# Why an upward recurrence stays stable

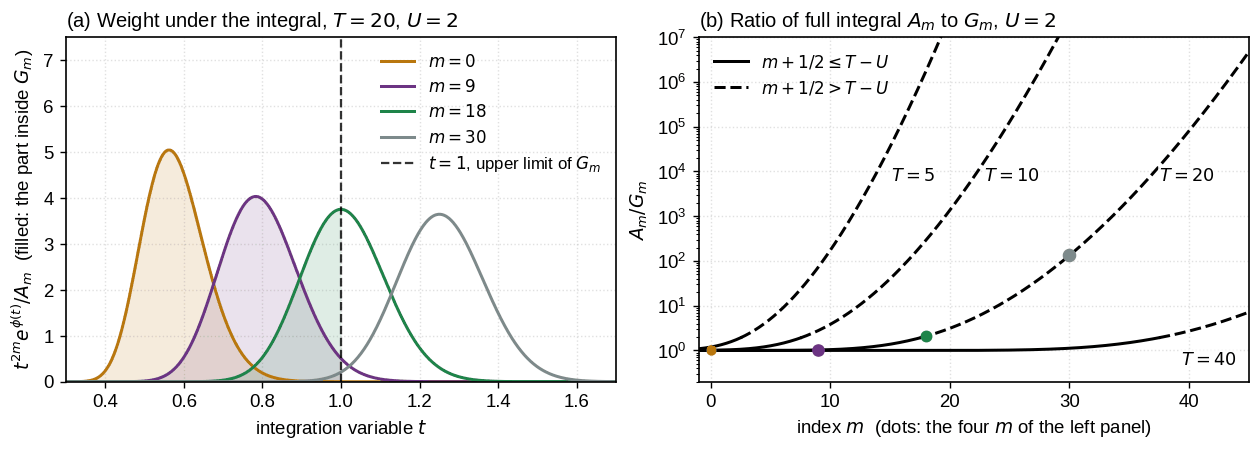

Integrals between Gaussian charge clouds whose interaction contains an exponential of the electron distance can be built from

$$G_m=\int_0^1 t^{2m}e^{\phi(t)}\,dt,\qquad \phi(t)=-Tt^2+U(1-t^{-2}).$$

Here $T$ grows with the squared separation of the clouds, and $U$ with the squared decay constant of the exponential. Programs can obtain each $G_m$ from the two before it:

$$2T\,G_m=(2m-1)G_{m-1}+2U\,G_{m-2}-e^{-T}.$$

A small error in the starting values travels along this recurrence without the last term. Part of it then grows or shrinks exactly like $A_m$, the same integral taken from 0 to infinity. The other part alternates in sign and never gains on $A_m$, so $A_m$ is the one to watch.

**Question.** In panel (b), follow the $T=20$ curve from the orange dot to the purple one. The relative error carried by $A_m$ hardly changes there. Why?

**A.** The error shrinks faster than $G_m$, so each step cleans the result.

**B.** The error keeps a constant absolute size, and so does $G_m$.

**C.** The error and $G_m$ shrink together, because both integrals collect nearly the same weight.

**D.** The weight becomes narrower as $m$ rises, which keeps it away from $t=1$.

## Answer: C

Each curve in panel (a) is the integrand of $A_m$, scaled to unit area. Its filled part is the share that belongs to $G_m$. For the orange and purple curves almost everything is filled, so the two integrals are nearly equal. An error proportional to $A_m$ is then also proportional to $G_m$, and its relative size stays put.

The stability ends when the weight moves across the dashed line. The logarithmic slope of the integrand at $t=1$ is $2m-2T+2U$, so the peak reaches the line when $m=T-U$. For $T=20$ and $U=2$ this is $m=18$, the green curve. Estimate the filled share of its area and take the inverse: that is the height of the green dot in panel (b). The cost so far is less than one decimal digit.

Beyond this point the two integrals part company. Raising $m$ by one multiplies the integrand by $t^2$. Around the grey peak, $t^2\approx1.25^2\approx1.6$, so $A_m$ now grows by roughly that factor per step. $G_m$ must keep falling, since it only contains $t<1$. The ratio starts from 1 at the orange dot, so the power of ten at the grey dot tells you about how many digits this error has cost by $m=30$.

The same condition explains the order of the curves in panel (b). A larger $T$ holds the weight at small $t$, and more steps are needed to push it over the line. Well-separated clouds therefore allow a longer safe run.

## Why the other options fail

**A.** Cleaning would require $A_m/G_m$ to fall as $m$ rises. No curve in panel (b) does so anywhere. The stable stretch preserves the relative accuracy of the starting values; it does not improve it.

**B.** A flat ratio does not mean that its two parts are constant. The purple peak lies near $t=0.78$, where $t^2\approx0.6$. One more step therefore reduces both $A_m$ and $G_m$ to roughly 0.6 of their values.

**D.** Panel (a) shows the opposite on both counts. The areas are equal and the peaks become lower from orange to grey, so the weight spreads out. It also moves towards $t=1$ and then past it. The run is stable while that journey is unfinished.